\section*{The Goldsmid--Sharp gap estimate and its correction}

The peak thermopower of a semiconductor with two conducting bands carries information on its band gap $E_g$. The estimate $E_g\approx 2e|S|_{\max}T_{\max}$ follows from the Boltzmann equation once a bracket of order $kT$ is dropped. The derivation below keeps that bracket.

\subsection*{1. Premises and conventions}

\begin{itemize}
\item The elementary charge $e$ is positive, $k$ is the Boltzmann constant, and energies $E$ are electron energies. Transport is steady, linear in the gradients and directed along a principal axis $z$. There is no magnetic field, and the phonons are in local equilibrium.
\item Both bands share one Fermi level $E_F(z)$, the electrochemical potential. The effective field is $\mathcal{E}=(1/e)\,dE_F/dz$, and $S=\mathcal{E}/(dT/dz)$ at zero current.
\item Each band is parabolic and much wider than $kT$. With $\varepsilon$ the energy measured from the edge into the band, the relaxation time varies as $\varepsilon^{r}$, with the same $r>-5/2$ in both bands.
\item The Fermi level lies in the gap, and both bands are treated as non-degenerate.
\item Moving the Fermi level by doping changes neither the gap, the masses nor the relaxation times.
\end{itemize}

\subsection*{2. Thermopower as an average energy}

Let $f_0$ be the Fermi function. At fixed total energy its position dependence comes from $E_F$ and $T$:
\begin{equation}
\frac{\partial f_0}{\partial z}=\left(-\frac{\partial f_0}{\partial E}\right)\left[\frac{dE_F}{dz}+\frac{E-E_F}{T}\frac{dT}{dz}\right].
\end{equation}
Total energy is conserved between collisions, so the linearised Boltzmann equation gives the deviation $\delta f=-\tau v_z\,\partial f_0/\partial z$. Multiplying by the electron current $-ev_z$ and summing over states yields
\begin{equation}
J=\frac1e\int\sigma(E)\left(-\frac{\partial f_0}{\partial E}\right)\left[\frac{dE_F}{dz}+\frac{E-E_F}{T}\frac{dT}{dz}\right]dE ,
\end{equation}
where $\sigma(E)=e^2\tau\langle v_z^2\rangle N(E)$ and $N(E)$ is the density of states including spin. Setting $J=0$ gives
\begin{equation}
S=-\frac{\langle E-E_F\rangle}{eT},
\label{eq:average}
\end{equation}
with the average weighted by $\sigma(E)(-\partial f_0/\partial E)$ over both bands. States above $E_F$ contribute negatively to $S$, states below it positively.

In a parabolic band $N\propto\varepsilon^{1/2}$ and $\langle v_z^2\rangle\propto\varepsilon$, so $\sigma(E)=C_i\varepsilon^{r+3/2}$ for band $i$. Let $x_i$ be the distance from $E_F$ to the edge of band $i$, in units of $kT$. Non-degeneracy gives
\begin{equation}
-\frac{\partial f_0}{\partial E}=\frac{f_0(1-f_0)}{kT}\simeq\frac{1}{kT}\,e^{-x_i-\varepsilon/kT}
\end{equation}
in either band. The conductivity of the band is therefore
\begin{equation}
\sigma_i=A_i e^{-x_i},\qquad A_i=C_i(kT)^{r+3/2}\,\Gamma(r+5/2),
\end{equation}
and the mean distance of its current-carrying states from the Fermi level is
\begin{equation}
\frac{\langle|E-E_F|\rangle_i}{kT}=x_i+\frac{\Gamma(r+7/2)}{\Gamma(r+5/2)}=x_i+r+\frac52 .
\end{equation}

The prefactor has a familiar meaning. Since $\sigma_i=en_i\mu_i$ and $n_i=2(2\pi m_ikT/h^2)^{3/2}e^{-x_i}$, where $m_i$ is the density-of-states mass including valley degeneracy, $A_i$ is proportional to the weighted mobility $\mu_i m_i^{3/2}$.

\subsection*{3. Two bands in parallel}

Call the band on the side of the intended doping the majority band: the valence band for p-type, the conduction band for n-type. Define
\begin{equation}
g=\frac{E_g}{kT},\qquad D=g+2r+5,\qquad W=\frac{A_{\rm maj}}{A_{\rm min}} .
\end{equation}
Write $x$ for the reduced distance to the majority edge. The distance to the minority edge is then $g-x$. Let $s=\pm eS/k$, with the plus sign for p-type and the minus sign for n-type, so that the majority contribution is positive. Equation~\eqref{eq:average} becomes
\begin{equation}
s=\frac{\sigma_{\rm maj}\left(x+r+\frac52\right)-\sigma_{\rm min}\left(g-x+r+\frac52\right)}{\sigma_{\rm maj}+\sigma_{\rm min}} .
\end{equation}
With the minority share of the conductivity,
\begin{equation}
f=\frac{\sigma_{\rm min}}{\sigma_{\rm maj}+\sigma_{\rm min}}=\frac{1}{1+We^{g-2x}},
\label{eq:share}
\end{equation}
this simplifies to
\begin{equation}
s(x)=x+r+\frac52-Df .
\label{eq:s}
\end{equation}
Moving the Fermi level away from the majority edge raises the first term, but it also raises the minority share. The peak is the balance of the two.

\subsection*{4. The maximum over the Fermi level}

Differentiating Eq.~\eqref{eq:share} gives $df/dx=2f(1-f)$, hence
\begin{equation}
\frac{ds}{dx}=1-2Df(1-f).
\end{equation}
Take $D>2$ and consider Fermi levels for which the majority band carries more than half the current, $f<1/2$. There $f(1-f)$ grows with $x$, so the derivative changes sign once, from positive to negative. The maximum is at
\begin{equation}
f_{\max}=\frac12\left(1-\sqrt{1-\frac2D}\right).
\end{equation}
Here the subscript marks the share at the peak of $s$. Equation~\eqref{eq:share} then gives the Fermi level,
\begin{equation}
x_{\max}=\frac g2+\frac12\ln W+\frac12\ln\frac{f_{\max}}{1-f_{\max}}
=\frac12\left[g+\ln W-\operatorname{arcosh}(D-1)\right].
\label{eq:xmax}
\end{equation}
The last form holds because $(1-f_{\max})/f_{\max}=D-1+\sqrt{D(D-2)}$, whose logarithm is $\operatorname{arcosh}(D-1)$. The premises require $0<x_{\max}<g$.

Inserting $f_{\max}$ and $x_{\max}$ in Eq.~\eqref{eq:s}, and using $g/2+r+5/2=D/2$, gives the peak in closed form:
\begin{equation}
\frac{e|S|_{\max}}{k}=\frac12\left[\sqrt{D(D-2)}-\operatorname{arcosh}(D-1)+\ln W\right].
\label{eq:closed}
\end{equation}
Here $|S|_{\max}$ denotes the peak with the sign of the majority carriers, so the right-hand side must be positive.

For large $D$,
\begin{equation}
\sqrt{D(D-2)}=D-1-\frac1{2D}+\dots,\qquad
\operatorname{arcosh}(D-1)=\ln(2D)-\frac1D+\dots
\end{equation}
The leading terms give
\begin{equation}
e|S|_{\max}T=\frac{E_g}{2}+kT\left[r+2+\frac12\ln\frac{W}{2D}\right],
\label{eq:large}
\end{equation}
and the first omitted term on the right is $kT/(4D)$.

\subsection*{5. The estimate and its correction}

Let $T_{\max}$ be the temperature at which the peak is read. Dropping the bracket in Eq.~\eqref{eq:large} gives the Goldsmid--Sharp estimate
\begin{equation}
E_g\approx 2e|S|_{\max}T_{\max}.
\label{eq:gs}
\end{equation}
Keeping it gives the corrected gap
\begin{equation}
E_g=2e|S|_{\max}T_{\max}-2kT_{\max}\left[r+2+\frac12\ln\frac{W}{2D}\right],
\end{equation}
which is solved for $E_g$ numerically because $D$ contains $E_g$. The bracket vanishes at $W=2De^{-2r-4}$. Above this ratio the simple estimate is too high, below it too low.

\paragraph{Peaks of both polarities.} Exchanging majority and minority bands replaces $W$ by $1/W$. If p- and n-type peaks are read at the same temperature $T$, their sum is free of the mobility ratio:
\begin{equation}
e\left(|S_p|_{\max}+|S_n|_{\max}\right)T=E_g+kT\left[2r+4-\ln(2D)\right].
\label{eq:sum}
\end{equation}
By Eq.~\eqref{eq:closed}, their difference gives the hole-to-electron ratio,
\begin{equation}
\ln W_p=\frac ek\left(|S_p|_{\max}-|S_n|_{\max}\right).
\end{equation}

\paragraph{Peaks from a temperature sweep.} The derivation varies the Fermi level at fixed temperature. A sweep on one sample has a fixed doping instead, and its peak in temperature need not satisfy the condition for $x_{\max}$. While $f<1/2$, each point of the sweep still lies at or below the maximum of Eq.~\eqref{eq:closed} for its own temperature. At fixed $T$, $r$ and $W$, that maximum rises with the gap, because
\begin{equation}
\frac{d}{dg}\left(\frac{e|S|_{\max}}{k}\right)=\frac12\sqrt{1-\frac2D}>0 .
\end{equation}
Solving Eq.~\eqref{eq:closed} with the peak of a sweep therefore gives a lower bound on the gap at that temperature.

\subsection*{6. Illustration: n- and p-type Bi$_2$Te$_3$}

The compiled band gap of Bi$_2$Te$_3$ is 0.17 eV (Sudong Park 2016, temperature not stated). The model takes it as the gap at $T=300$ K. It further uses an assumed exponent $r=-1/2$ and an assumed hole-to-electron weighted mobility ratio $W_p=3$. Then $g=6.58$ and $D=10.6$.

As a check on the non-degenerate premise, the maximum is also found numerically with full Fermi statistics. For $r=-1/2$ the weight $\sigma(E)$ is linear in $\varepsilon$. Define
\begin{equation}
F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{t^j\,dt}{e^{t-\eta}+1}.
\end{equation}
Integration by parts then gives
\begin{equation}
\sigma_i=A_iF_0(-x_i),\qquad
\frac{\langle|E-E_F|\rangle_i}{kT}=x_i+\frac{2F_1(-x_i)}{F_0(-x_i)} .
\end{equation}
These replace the non-degenerate expressions in the two-band formula for $s$.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & p-type & n-type\\
\hline
$W$ & 3 & 0.333\\
$x_{\max}$, Eq.~\eqref{eq:xmax} & 2.36 & 1.26\\
$|S|_{\max}$, Eq.~\eqref{eq:closed} (mV/K) & 0.331 & 0.236\\
$|S|_{\max}$, Eq.~\eqref{eq:large} (mV/K) & 0.328 & 0.234\\
$|S|_{\max}$, full Fermi statistics (mV/K) & 0.333 & 0.241\\
$2e|S|_{\max}T$ from Eq.~\eqref{eq:closed} (eV) & 0.198 & 0.142\\
\hline
\end{tabular}
\end{center}

Both Fermi levels lie inside the gap, as required. Full Fermi statistics raises both peaks in this model.

The simple estimate overstates the model's gap for p-type and understates it for n-type, although both polarities share the same gap. The cause is the term $\frac12\ln W$, which changes sign between them. The mean of the two estimates is 0.1699 eV, within 1 percent of the input. This closeness belongs to the chosen parameters: without the mobility term, the bracket in Eq.~\eqref{eq:large} is $-0.026$, because $r+2$ and $\frac12\ln(2D)$ nearly cancel.

The plot below shows the ratio of the simple estimate $2e|S|_{\max}T$, with the peak from Eq.~\eqref{eq:closed}, to the true gap as the gap is varied at fixed $T=300$ K and $r=-1/2$. For $W=3$ the estimate is too high at small gaps and approaches the true gap towards the right edge, whereas for $W=1/3$ it remains too low over the whole range. With equal weighted mobilities, $W=1$, it is close to the true gap at the left edge but falls slightly below it at larger gaps.

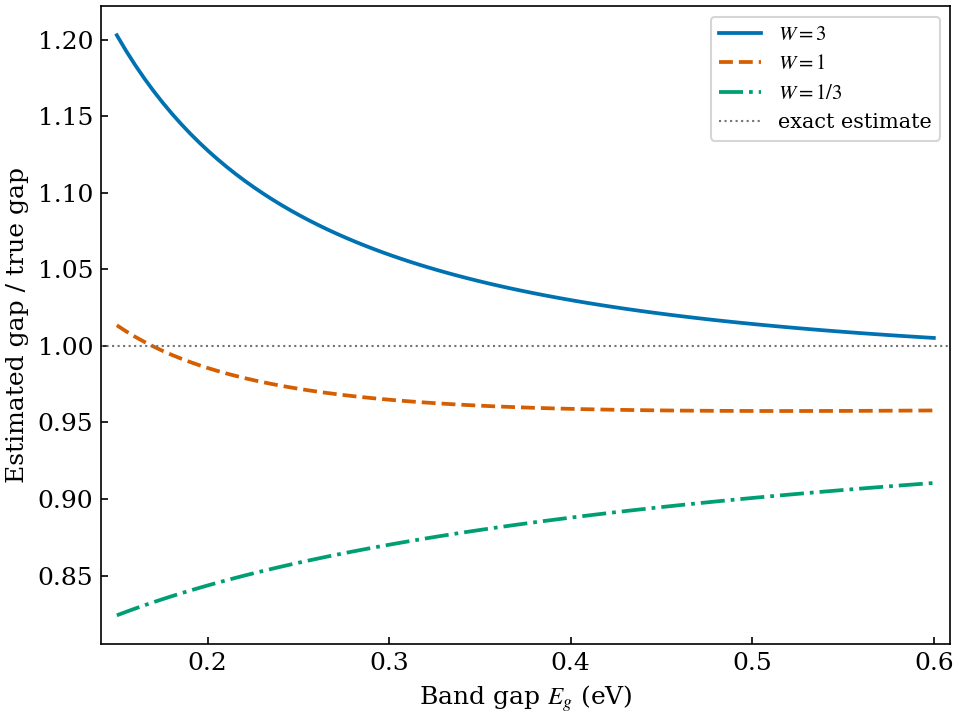

Finally, treat the two peaks from Eq.~\eqref{eq:closed} as readings and solve the large-$D$ sum rule, Eq.~\eqref{eq:sum}, for the gap. The result is
\begin{equation}
E_g=0.171\ \mathrm{eV},
\end{equation}
obtained without using the value of $W_p$. Its difference from the input gap comes from the terms omitted in the large-$D$ expansion.